Conformal mapping of the Borel plane and its convergence rate

STATEMENT

Let Σ c_k g^k be a formal power series with Borel transform B(t) = Σ c_k t^k/k!, both sums running over k ≥ 0. The coupling g > 0 is fixed. Roots and powers take their principal values, and the sign ~ means that the ratio of the two sides tends to 1 as the order grows.

Premise 1. The series for B converges near t = 0 and continues analytically to the plane D cut along (−∞, −1/a], with a > 0.

The change of variable

t = 4u/[a(1 − u)²],  u = [√(1 + at) − 1]/[√(1 + at) + 1]  (1)

then maps D one to one onto the disk |u| < 1. Throughout D one has B = Σ b_n u^n, where b_0 = c_0 and, with C denoting a binomial coefficient,

b_n = Σ_{k=1}^{n} (c_k/k!) (4/a)^k C(n + k − 1, n − k),  n ≥ 1.  (2)

Premise 2. There are constants M > 0 and p ≥ 0 such that |b_n| ≤ M(n + 1)^p for all n.

Define the Borel sum f and its approximant of order N, which by (2) is built from c_0, …, c_N:

f(g) = ∫_0^∞ e^(−s) B(gs) ds,
S_N = Σ_{n=0}^{N} b_n I_n,  I_n = ∫_0^∞ e^(−s) u(gs)^n ds.  (3)

Theorem. Put σ_n = (n²/(ag))^(1/3). The integrals obey

I_n ~ √(4πσ_n/3) exp[−3σ_n + 1/(3ag)].  (4)

Under the two premises the integral for f converges absolutely, S_N tends to f, and

|f − S_N| ≤ [1 + o(1)] E_N,
E_N = M √(π/(3σ_N)) N^(p+1) exp[−3σ_N + 1/(3ag)].  (5)

The error is thus of order N^(p+2/3) exp[−3(N²/(ag))^(1/3)] or smaller. The constant 3 in the exponent cannot be raised for this class of functions, and Premise 1 alone does not imply the rate.

PROOF

Step 1. The map.

As t ranges over D, the number 1 + at ranges over the plane cut along (−∞, 0]. Its root ρ = √(1 + at) therefore covers the half-plane Re ρ > 0 once. The Möbius map u = (ρ − 1)/(ρ + 1) takes this half-plane one to one onto the unit disk, because |ρ − 1| < |ρ + 1| is equivalent to Re ρ > 0. Inversion gives ρ = (1 + u)/(1 − u) and at = ρ² − 1 = 4u/(1 − u)², which is (1).

The origin is fixed, and the integration path 0 ≤ t < ∞ becomes 0 ≤ u < 1. On the boundary, u = e^(iθ) gives t = −1/[a sin²(θ/2)], so the two edges of the cut become the unit circle.

Step 2. The coefficients.

By Premise 1 and Step 1, B(t(u)) is analytic in the disk. Its Taylor series in u converges there, and hence at every point of the integration path. The binomial series gives

t^k = (4/a)^k u^k (1 − u)^(−2k) = (4/a)^k Σ_{m≥0} C(2k + m − 1, m) u^(k+m)

for k ≥ 1. Inserting this in the series for B near the origin and collecting the terms with k + m = n yields (2).

Premise 2 holds whenever |B(t(u))| ≤ K(1 − |u|)^(−p) in the disk. Indeed |b_0| ≤ K, and Cauchy's estimate on the circle |u| = n/(n + 1) gives |b_n| ≤ K(n + 1)^p (1 + 1/n)^n < eK(n + 1)^p for n ≥ 1.

Step 3. The integrals at large n.

For t > 0 write u = e^(−2w). Then (1) reads √(at) = 1/sinh w, so that

I_n = ∫_0^∞ exp[−s − 2n arsinh(1/√(ags))] ds.

Abbreviate σ = σ_n, set δ = 1/√(agσ), and substitute s = σy. The definition of σ gives nδ = σ and σδ² = 1/(ag). Adding and subtracting the linear term of arsinh, we obtain

I_n = σ ∫_0^∞ exp[−σh(y) + r(y)] dy,
h(y) = y + 2/√y,
r(y) = (2σ/δ)(z − arsinh z),  z = δ/√y.

Integration of 1 − z²/2 ≤ (1 + z²)^(−1/2) ≤ 1 shows that 0 ≤ z − arsinh z ≤ z³/6. Consequently

0 ≤ r(y) ≤ y^(−3/2)/(3ag).

Split the integral at y = 1/4. Below this point the integrand is at most the value of u^n at y = 1/4, because u increases with y. That value is exp[−4σ + r(1/4)], so this part contributes at most (σ/4) exp[−4σ + 8/(3ag)]. Its ratio to the right side of (4) tends to zero.

For y ≥ 1/4 the function r is bounded. It tends uniformly to y^(−3/2)/(3ag), since z − arsinh z = z³/6 + O(z⁵) and σδ⁴ → 0. The function h is convex, with h′ = 1 − y^(−3/2). Its minimum lies at y = 1, where h = 3 and h″ = 3/2. Laplace's method for a single nondegenerate interior minimum gives

I_n ~ σ √(2π/(σh″(1))) exp[−3σ + 1/(3ag)],

which is (4). The two terms of h contribute σ and 2σ to the exponent: the first comes from the weight e^(−s), the second from the factor u^n.

Step 4. Integration term by term.

On the path u ≥ 0, so the integral of e^(−s)|b_n u^n| equals |b_n| I_n. By Premise 2 and (4), these numbers are bounded by a power of n times exp(−3σ_n). Since σ_n grows as n^(2/3), their sum is finite. The Fubini–Tonelli theorem then shows that the integral for f converges absolutely and that sum and integral may be exchanged:

f = Σ_{n≥0} b_n I_n,  |f − S_N| ≤ M Σ_{n>N} (n + 1)^p I_n.  (6)

Step 5. The tail.

Insert (4) in (6) and use (n + 1)^p ~ n^p. The function n^p σ_n^(1/2) exp(−3σ_n) decreases for large n, so its sum over n > N lies between its integrals from N + 1 and from N to infinity. These two integrals are asymptotically equal, because σ_(N+1) − σ_N → 0.

With n = √(ag) σ^(3/2) one has dn = [3n/(2σ)] dσ. The integrand becomes a power of σ times e^(−3σ), and one integration by parts shows that its integral is asymptotic to one third of its value at the lower limit:

∫_N^∞ n^p σ^(1/2) e^(−3σ) dn ~ N^(p+1) exp(−3σ_N)/(2√σ_N).

Multiplication by M √(4π/3) exp[1/(3ag)] gives E_N and proves (5).

Step 6. Sharpness and the role of Premise 2.

The function B = [1 + √(1 + at)]/2 = 1/(1 − u) has b_n = 1 for all n. It satisfies both premises with M = 1 and p = 0, and the inequality in (6) becomes an equality. Hence f − S_N ~ E_N, and the constant 3 cannot be raised.

Next take B = e^(κt) with 0 < κ < 1/g. This function is entire and has a finite Borel sum. By (2) all its b_n are positive, so f − S_(n−1) ≥ b_n I_n. If the error were bounded by a power of N times exp(−3σ_N), then (4) would bound b_n by a power of n. In that case B would grow no faster than a power of 1/(1 − u), and hence of t, along the positive axis. This is false for e^(κt), so Premise 1 alone does not give the rate. ∎

ILLUSTRATION: AN EFFECTIVE O(3) EXPONENT

The model.

Represent a single-domain grain of a ferromagnet by one uniform, dimensionless, three-component order parameter m. Its assumed statistical weight is exp(−τ|m|²/2 − λ|m|⁴/4), where τ = (T − T_C)/T_C > 0, T_C is the Curie temperature and λ > 0 is a constant. Define the effective susceptibility exponent by

γ_eff = −d ln⟨|m|²⟩/d ln τ.

With x = τ|m|²/2 and g = λ/τ², the radial weight is proportional to x^(1/2) exp(−x − gx²). Differentiating the average with respect to τ at fixed λ gives γ_eff = (⟨x²⟩ − ⟨x⟩²)/⟨x⟩. Introduce, for β > 0,

Z_β(g) = [1/Γ(β)] ∫_0^∞ x^(β−1) exp(−x − gx²) dx.

Then ⟨x⟩ = (3/2)Z_(5/2)/Z_(3/2) and ⟨x²⟩ = (15/4)Z_(7/2)/Z_(3/2). Integration by parts gives Z_β = Z_(β+1) + 2g(β + 1)Z_(β+2). Using this at β = 1/2 and β = 3/2, we find

X ≡ ⟨x⟩ = [Z_(1/2)/Z_(3/2) − 1]/(2g),  γ_eff = (3/2 − X)/(2gX) − X.  (7)

Expansion of exp(−gx²) gives the coefficients c_k = (−1)^k (β)_(2k)/k!, where (β)_j = Γ(β + j)/Γ(β). The ratio |c_(k+1)/c_k| = (β + 2k)(β + 2k + 1)/(k + 1) is unbounded, so the series diverges for every g > 0.

Verification of the premises.

The power series of the Bessel function J_0 shows that the Borel transform is

B(t) = [1/Γ(β)] ∫_0^∞ x^(β−1) e^(−x) J_0(2x√t) dx.

The same series gives ∫_0^∞ e^(−s) J_0(2x√(gs)) ds = exp(−gx²). Since |J_0| ≤ 1 on the real axis, the integrations may be exchanged, and the Borel sum equals Z_β.

Write J_0(ξ) as the average of exp(iξ cos θ) over a full period of θ. The x integral then makes B the average of (1 − 2i√t cos θ)^(−β). Choose a = 4, so that √t = √u/(1 − u), and factorize:

1 − 2i√t cos θ = (1 − i√u e^(iθ))(1 − i√u e^(−iθ))/(1 − u).

Expand the power −β of each of the two factors binomially. The average retains the products in which the powers of e^(iθ) cancel, which gives

B = (1 − u)^β Σ_{j≥0} q_j (−u)^j,  q_j = [(β)_j/j!]²,
b_n = (−1)^n Σ_{j=0}^{n} C(β, n − j) q_j.  (8)

This expression is analytic for |u| < 1, so Premise 1 holds with a = 4.

For Premise 2, use q_(j+1)/q_j = [(j + β)/(j + 1)]². At β = 1/2 it gives q_j ≤ 1. At β = 3/2 the ratio is at most (2j + 3)/(2j + 1), so q_j ≤ 2j + 1. The Taylor coefficients of (1 − u)^β sum to zero. They are negative after the first for β = 1/2 and positive after the first two for β = 3/2, so their absolute values sum to 2 and 3 respectively. Premise 2 therefore holds with M = 2, p = 0 for Z_(1/2), and with M = 6, p = 1 for Z_(3/2).

Numbers.

Take τ = 0.1 and an assumed λ = 0.005, so that g = 0.50. The compiled Curie temperatures are 16.6 K for EuS (arXiv:1003.2039) and 627.5 K for Ni (Pajda 2001). This τ corresponds to 18.3 K and 690 K respectively.

Direct quadrature gives Z_(1/2) = 0.83856108 and Z_(3/2) = 0.48569858. The original power series for Z_(3/2), summed through order 10, gives 3.21 × 10⁹. In the table, S_N, its error and E_N refer to Z_(3/2) and are computed from (3), (5) and (8). The last column is (7) with both functions replaced by their approximants of order N.

N | σ_N | S_N | absolute error | E_N | γ_eff
10 | 3.68 | 0.48666462 | 9.7 × 10⁻⁴ | 0.0060 | 0.351375
20 | 5.85 | 0.48570243 | 3.9 × 10⁻⁶ | 2.9 × 10⁻⁵ | 0.338227
30 | 7.66 | 0.48569861 | 2.9 × 10⁻⁸ | 2.4 × 10⁻⁷ | 0.338175
40 | 9.28 | 0.48569858 | 3.4 × 10⁻¹⁰ | 3.1 × 10⁻⁹ | 0.338174

At each listed order the error lies below E_N. The resummed exponent converges to the value obtained by quadrature, γ_eff = 0.338174. This number belongs to the uniform O(3) model with the assumed λ and is not a bulk critical exponent of EuS or Ni.

The plot below shows, on a logarithmic scale, the four tabulated errors for Z_(3/2) and the asymptotic bound E_N of (5) against the order N, at g = 0.50 with a = 4, M = 6 and p = 1. The errors fall almost in parallel with the bound, which exceeds them by a factor of 6.2 at N = 10 and 9.0 at N = 40. The curve flattens slowly because the exponent 3σ_N grows only as N^(2/3).

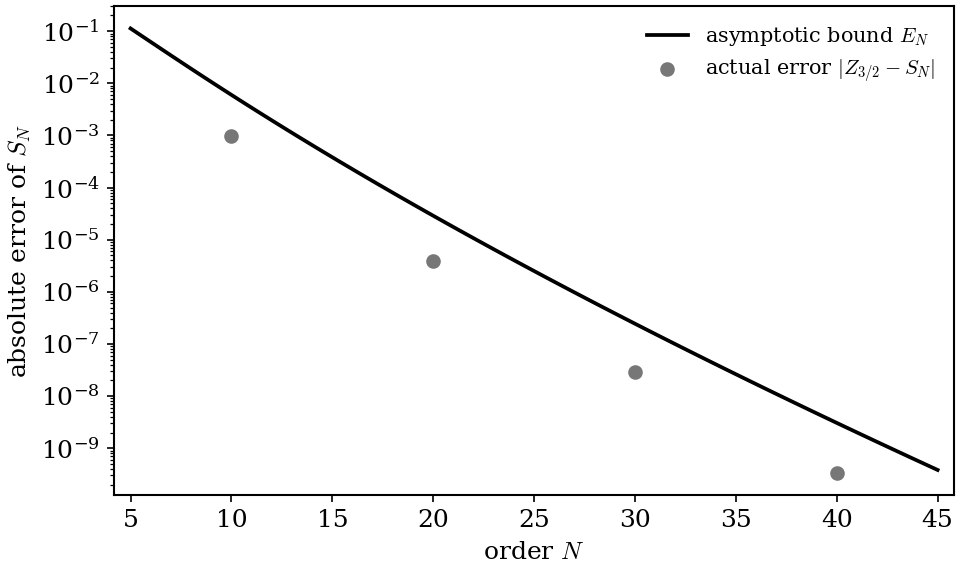

